# Relaxation amplitude and the factor Γ

A small jump of temperature or pressure moves the equilibrium of a single reaction by the extent per volume

$$\delta x=\Gamma\,\delta\ln K,\qquad \frac1\Gamma=\sum_i\frac{\nu_i^2}{c_i}.$$

The same factor sets the relaxation time of an elementary step, $1/\tau=r_\mathrm{eq}/\Gamma$, where $r_\mathrm{eq}$ is the forward rate at equilibrium. This page derives both relations, then finds the composition that makes $\Gamma$ largest for $\mathrm{A+B\rightleftharpoons C}$.

## 1. Premises and conventions

1. **Reaction.** A closed, well-mixed solution has one reaction, $0=\sum_i\nu_i X_i$. The $\nu_i$ are positive for products and negative for reactants. Sums run over solutes, with at least one solute on each side.
2. **Concentrations.** $V_0$ is the volume of the solution before the jump, and $c_i=n_i/V_0$ at all times. Since $V_0$ is a fixed number, thermal expansion does not change $c_i$; reaction does.
3. **Extent.** $x=\xi/V_0$ is the extent of reaction per volume, counted from the equilibrium before the jump. With $\bar c_i$ the concentrations there, $c_i=\bar c_i+\nu_i x$.
4. **Chemical potentials.** In a constant ionic medium,
$$\mu_i=\mu_i^\circ(T,P)+RT\ln\frac{c_i}{c^\circ},$$
where $c^\circ$ is a fixed standard concentration. Activity coefficients may depend on $T$, $P$ and the medium, but not on the amounts of the reacting solutes, so they are contained in $\mu_i^\circ$. If the solvent takes part, its chemical potential is taken as a function of $T$ and $P$ and is counted in the standard reaction quantities.
5. **Jump.** $T$ and $P$ change by $\delta T$ and $\delta P$ in a time short compared with $\tau$, uniformly through the solution, and then stay constant.
6. **Kinetics.** From section 4 on, the reaction as written is an elementary step with mass-action rates.

"To first order" means that terms of second and higher order in the jump are dropped.

Premise 2 fits premise 4. With a fixed mass of solvent, $c_i$ is proportional to molality. Changing between the two scales adds to $\mu_i^\circ$ a constant times $T$, which changes neither the standard enthalpy nor the standard volume.

## 2. From the equilibrium condition to Γ

At equilibrium $\sum_i\nu_i\mu_i=0$. Inserting premise 4 gives

$$\ln Q=\ln K,\qquad Q=\prod_i\left(\frac{c_i}{c^\circ}\right)^{\nu_i},\qquad \ln K=-\frac{\Delta G^\circ}{RT},$$

with $\Delta G^\circ$ the standard reaction Gibbs energy. Along the reaction,

$$\ln Q(x)=\sum_i\nu_i\ln\frac{\bar c_i+\nu_i x}{c^\circ}.$$

Each logarithm is differentiated by the chain rule. One factor $\nu_i$ comes from the exponent in $Q$ and the other from $dc_i/dx=\nu_i$:

$$\frac{d\ln Q}{dx}=\sum_i\frac{\nu_i^2}{c_i}\equiv\frac1\Gamma>0.$$

Thus $\ln Q$ rises strictly with $x$. It tends to $-\infty$ where a product runs out and to $+\infty$ where a reactant runs out, so each value of $K$ has one equilibrium composition.

When $K$ changes, the new equilibrium must again satisfy $\ln Q=\ln K$. Differentiating this condition gives $dx/\Gamma=d\ln K$, hence to first order

$$\boxed{\delta x=\Gamma\,\delta\ln K,\qquad \delta c_i=\nu_i\Gamma\,\delta\ln K.}$$

Two consequences follow.

- **The scarce species limits the shift.** Every term in $1/\Gamma$ is positive, so $\Gamma<c_j/\nu_j^2$ for each solute $j$.
- **The scaling of the equation drops out.** Doubling all $\nu_i$ divides $\Gamma$ by 4 and doubles $\ln K$. The product $\nu_i\Gamma\,\delta\ln K$, and with it $\delta c_i$, stays the same.

## 3. The change of ln K

Let $\Delta H$, $\Delta S$ and $\Delta V$ be the standard reaction enthalpy, entropy and volume. From $(\partial\Delta G^\circ/\partial T)_P=-\Delta S$ and $\Delta G^\circ=\Delta H-T\Delta S$,

$$\left(\frac{\partial}{\partial T}\frac{\Delta G^\circ}{T}\right)_P=-\frac{\Delta S}{T}-\frac{\Delta G^\circ}{T^2}=-\frac{\Delta H}{T^2}.$$

From $(\partial\Delta G^\circ/\partial P)_T=\Delta V$ the pressure derivative of $\ln K$ is $-\Delta V/(RT)$. Together, to first order,

$$\boxed{\delta\ln K=\frac{\Delta H}{RT^2}\,\delta T-\frac{\Delta V}{RT}\,\delta P.}$$

Since $\Gamma>0$, heating at constant pressure moves an endothermic reaction ($\Delta H>0$) forward and an exothermic one backward. Raising the pressure at constant temperature moves the reaction toward the side with the smaller standard volume.

## 4. The relaxation time

Let $r_\mathrm{f}$ and $r_\mathrm{r}$ be the forward and reverse rates per volume $V_0$. For an elementary step,

$$r_\mathrm{f}=k_\mathrm{f}\prod_{\nu_i<0}c_i^{|\nu_i|},\qquad r_\mathrm{r}=k_\mathrm{r}\prod_{\nu_i>0}c_i^{\nu_i}.$$

Their ratio $r_\mathrm{r}/r_\mathrm{f}$ is proportional to $Q$. At equilibrium the ratio is 1 and $Q=K$, so $r_\mathrm{r}/r_\mathrm{f}=Q/K$ at every composition. The net rate is therefore

$$\frac{dx}{dt}=r_\mathrm{f}\left(1-\frac QK\right)=r_\mathrm{f}\left(1-e^{\ln Q-\ln K}\right),$$

with $K$ and the rate constants taken at the new temperature and pressure.

Let $y=x-\delta x$ be the distance from the new equilibrium. By section 2, $\ln Q-\ln K=y/\Gamma$ to first order in $y$. The bracket is then $-y/\Gamma$, which is already of first order, so $r_\mathrm{f}$ may be replaced by its equilibrium value $r_\mathrm{eq}$:

$$\boxed{\frac{dy}{dt}=-\frac y\tau,\qquad \frac1\tau=\frac{r_\mathrm{eq}}{\Gamma}.}$$

By premise 5 the composition has not moved when the jump ends. Hence $x(0)=0$, $y(0)=-\delta x$, and

$$x(t)=\Gamma\,\delta\ln K\left(1-e^{-t/\tau}\right).$$

In the amplitude, $\Gamma$ may be taken before or after the jump: the two values differ by a first-order term, which changes $\delta x$ in second order.

**Signal.** Suppose the detector reads $s=s_0+\sum_i\varphi_i c_i$, where $s_0$ and the $\varphi_i$ depend on $T$ and $P$ alone. They take their new values during the jump and are constant afterwards. The part of the signal that relaxes with $\tau$ is

$$s(\infty)-s(0^+)=\Big(\sum_i\nu_i\varphi_i\Big)\Gamma\,\delta\ln K .$$

## 5. The case A + B ⇌ C

Write $a,b,c$ for the equilibrium concentrations and $a_0=a+c$, $b_0=b+c$ for the totals. The dissociation constant is $K_\mathrm{d}=ab/c=c^\circ/K$. With $\nu=(-1,-1,+1)$,

$$\Gamma=\left(\frac1a+\frac1b+\frac1c\right)^{-1}=\frac{abc}{ab+bc+ac}=\frac{K_\mathrm{d}\,c}{a+b+K_\mathrm{d}},$$

where the last form follows from $ab=K_\mathrm{d}c$ after cancelling one factor $c$.

**Relaxation time.** Here $r_\mathrm{eq}=k_\mathrm{f}ab$, and equality of the two rates at equilibrium gives $k_\mathrm{r}=k_\mathrm{f}K_\mathrm{d}$. So

$$\frac1\tau=k_\mathrm{f}ab\left(\frac1a+\frac1b+\frac1c\right)=k_\mathrm{f}(a+b)+k_\mathrm{r}=k_\mathrm{f}(a+b+K_\mathrm{d}).$$

**Γ in terms of the totals.** The condition $(a_0-c)(b_0-c)=K_\mathrm{d}c$ is a quadratic equation for $c$. With

$$S=a_0+b_0+K_\mathrm{d},\qquad D=S^2-4a_0b_0=(a_0-b_0)^2+2K_\mathrm{d}(a_0+b_0)+K_\mathrm{d}^2>0,$$

its roots are $(S\pm\sqrt D)/2$. The upper root exceeds $(a_0+b_0)/2$, hence also the smaller of the two totals, and would make a concentration negative. The physical root is

$$c=\frac{S-\sqrt D}2 .$$

Then $a+b+K_\mathrm{d}=S-2c=\sqrt D$, and

$$\Gamma=\frac{K_\mathrm{d}c}{\sqrt D}=\frac{K_\mathrm{d}}2\left(\frac S{\sqrt D}-1\right).$$

## 6. The best composition at fixed $a_0$

Keep $a_0$, $K_\mathrm{d}$ and the jump fixed and vary $b_0$. Then $\delta\ln K$ does not change, and the amplitude is largest in magnitude where $\Gamma$ is largest. Since $\partial S/\partial b_0=1$ and $\partial D/\partial b_0=2S-4a_0$,

$$\frac{\partial}{\partial b_0}\frac S{\sqrt D}=\frac{D-S(S-2a_0)}{D^{3/2}}=\frac{2a_0(S-2b_0)}{D^{3/2}}.$$

The second step uses $D=S^2-4a_0b_0$. With $S-2b_0=a_0+K_\mathrm{d}-b_0$,

$$\frac{\partial\Gamma}{\partial b_0}=\frac{K_\mathrm{d}\,a_0\,(a_0+K_\mathrm{d}-b_0)}{D^{3/2}}.$$

This is positive below $b_0=a_0+K_\mathrm{d}$ and negative above it. The point is therefore the one maximum:

$$\boxed{b_0^{*}=a_0+K_\mathrm{d}.}$$

At the maximum $S=2b_0^{*}$ and $D=4b_0^{*}(b_0^{*}-a_0)=4b_0^{*}K_\mathrm{d}$. With $u=\sqrt{b_0^{*}/K_\mathrm{d}}=\sqrt{1+a_0/K_\mathrm{d}}$, this gives $S/\sqrt D=u$ and

$$\Gamma_\mathrm{max}=\frac{K_\mathrm{d}}2(u-1).$$

Dividing by $a_0=K_\mathrm{d}(u^2-1)$, and likewise for $c=K_\mathrm{d}(u^2-u)$, gives

$$\frac{\Gamma_\mathrm{max}}{a_0}=\frac1{2(u+1)},\qquad \frac c{a_0}=\frac u{u+1}.$$

Because $u>1$, the optimum has more than half of A bound, and $\Gamma_\mathrm{max}$ is less than $a_0/4$.

**Symmetry about the optimum.** The closed form can be written

$$\Gamma=\frac{K_\mathrm{d}}2\left[\left(1-\frac{4a_0b_0}{S^2}\right)^{-1/2}-1\right].$$

For $b_0=f\,b_0^{*}$ we have $S=(1+f)\,b_0^{*}$ and $b_0/S^2=f/[b_0^{*}(1+f)^2]$. This is unchanged when $f$ is replaced by $1/f$. An excess of B by a factor $f$ therefore gives the same $\Gamma$ as a shortage by the same factor.

Each curve peaks at $b_0=b_0^{*}$ and falls off symmetrically on both sides of it on the logarithmic axis. Plotted is $\Gamma/a_0$ against $b_0/b_0^{*}$, with $a_0/K_\mathrm{d}$ held at 1/10, 1 and 10. The larger this ratio, the lower the maximum.

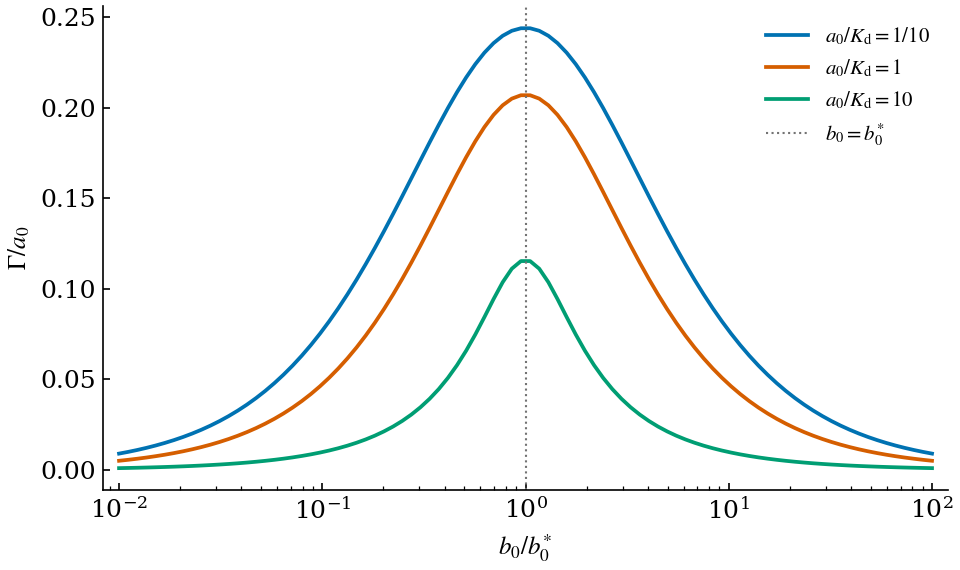

## 7. The next order

The size of the neglected terms follows from the same equations. Write $L=\delta\ln K$ for the full change of $\ln K$. From $dx/dL=\Gamma$ and $d(1/\Gamma)/dx=-\sum_i\nu_i^3/c_i^2$,

$$\frac{d^2x}{dL^2}=\Gamma\frac{d\Gamma}{dx}=\Gamma^3\sum_i\frac{\nu_i^3}{c_i^2}.$$

Taylor expansion about the state before the jump gives

$$\delta x=\Gamma L+\frac{\Gamma^3L^2}2\sum_i\frac{\nu_i^3}{c_i^2}+O(L^3).$$

For $\mathrm{A+B\rightleftharpoons C}$ the sum is $1/c^2-1/a^2-1/b^2$.

The time course can be treated without linearising. With $a,b,c$ now the final equilibrium concentrations, the rate law becomes

$$\frac{dy}{dt}=k_\mathrm{f}(a-y)(b-y)-k_\mathrm{r}(c+y)=-\frac y\tau+k_\mathrm{f}y^2 .$$

Setting $w=1/y$ turns this into the linear equation $dw/dt=w/\tau-k_\mathrm{f}$, whose solution is

$$y(t)=\frac{y(0)\,e^{-t/\tau}}{1-g+g\,e^{-t/\tau}},\qquad g=k_\mathrm{f}\tau\,y(0)=\frac{y(0)}{a+b+K_\mathrm{d}}.$$

The single exponential of section 4 is the limit $g\to0$.

## 8. Illustration: a temperature jump on FeSCN²⁺ formation

Take a model solution in which

$$\mathrm{SCN^-+Fe^{3+}\rightleftharpoons FeSCN^{2+}}$$

is the one reaction and an elementary step. Thiocyanate is A, iron(III) is B and the complex is C. The solution starts at equilibrium at 298 K and is heated by 5 K at constant pressure. The total thiocyanate concentration is $a_0=$ 1 mol/m³.

The model's parameters are assumed:

- $K_\mathrm{d}=$ 5 mol/m³ at the starting temperature;
- $\Delta H=$ −10000 J/mol, constant over the jump;
- $k_\mathrm{f}=$ 0.1 m³/(mol s) at the final temperature.

**Composition.** The best total iron concentration is $b_0^{*}=a_0+K_\mathrm{d}=$ 6.00 mol/m³. Before the jump the quadratic equation gives

- $a=$ 0.477 mol/m³,
- $b=$ 5.48 mol/m³,
- $c=$ 0.523 mol/m³.

**Amplitude.** These concentrations give $\Gamma=$ 0.239 mol/m³. The first-order change of $\ln K$ is $\Delta H\,\delta T/(RT^2)=$ −0.0677, with $T$ the starting temperature. The predicted shift is

$\delta x=\Gamma\,\delta\ln K=$ −0.0162 mol/m³.

The complex partly dissociates, as the negative $\Delta H$ requires.

The same jump at other iron totals gives:

| $b_0/b_0^{*}$ | $b_0$ (mol/m³) | $\Gamma$ (mol/m³) | $\delta x$ (mol/m³) |
|---|---:|---:|---:|
| 1/4 | 1.50 | 0.145 | −0.00982 |
| 1 | 6.00 | 0.239 | −0.0162 |
| 4 | 24.0 | 0.145 | −0.00982 |

The first and last rows share one $\Gamma$, as the symmetry of section 6 demands.

**Check against the full equilibrium.** For constant $\Delta H$, integrating $d\ln K/dT=\Delta H/(RT^2)$ from $T_1$ to $T_2=T_1+\delta T$ gives

$$L=\frac{\Delta H}R\left(\frac1{T_1}-\frac1{T_2}\right),$$

which is −0.0666 here. Solving the equilibrium condition anew with $K_\mathrm{d}e^{-L}$ at the optimum composition gives a shift of −0.01591 mol/m³. The first-order amplitude differs from it by 1.6 percent. The second-order formula of section 7, used with $L$, gives −0.01591 mol/m³.

**Relaxation time.** With the concentrations and $K_\mathrm{d}$ of the final state,

$\tau=1/[k_\mathrm{f}(a+b+K_\mathrm{d})]=$ 0.883 s.

The nonlinearity parameter is $g=$ 0.0014. In this model the complex concentration thus falls by 3.0 percent of its starting value, along the curve of section 7 with these values of $\tau$ and $g$.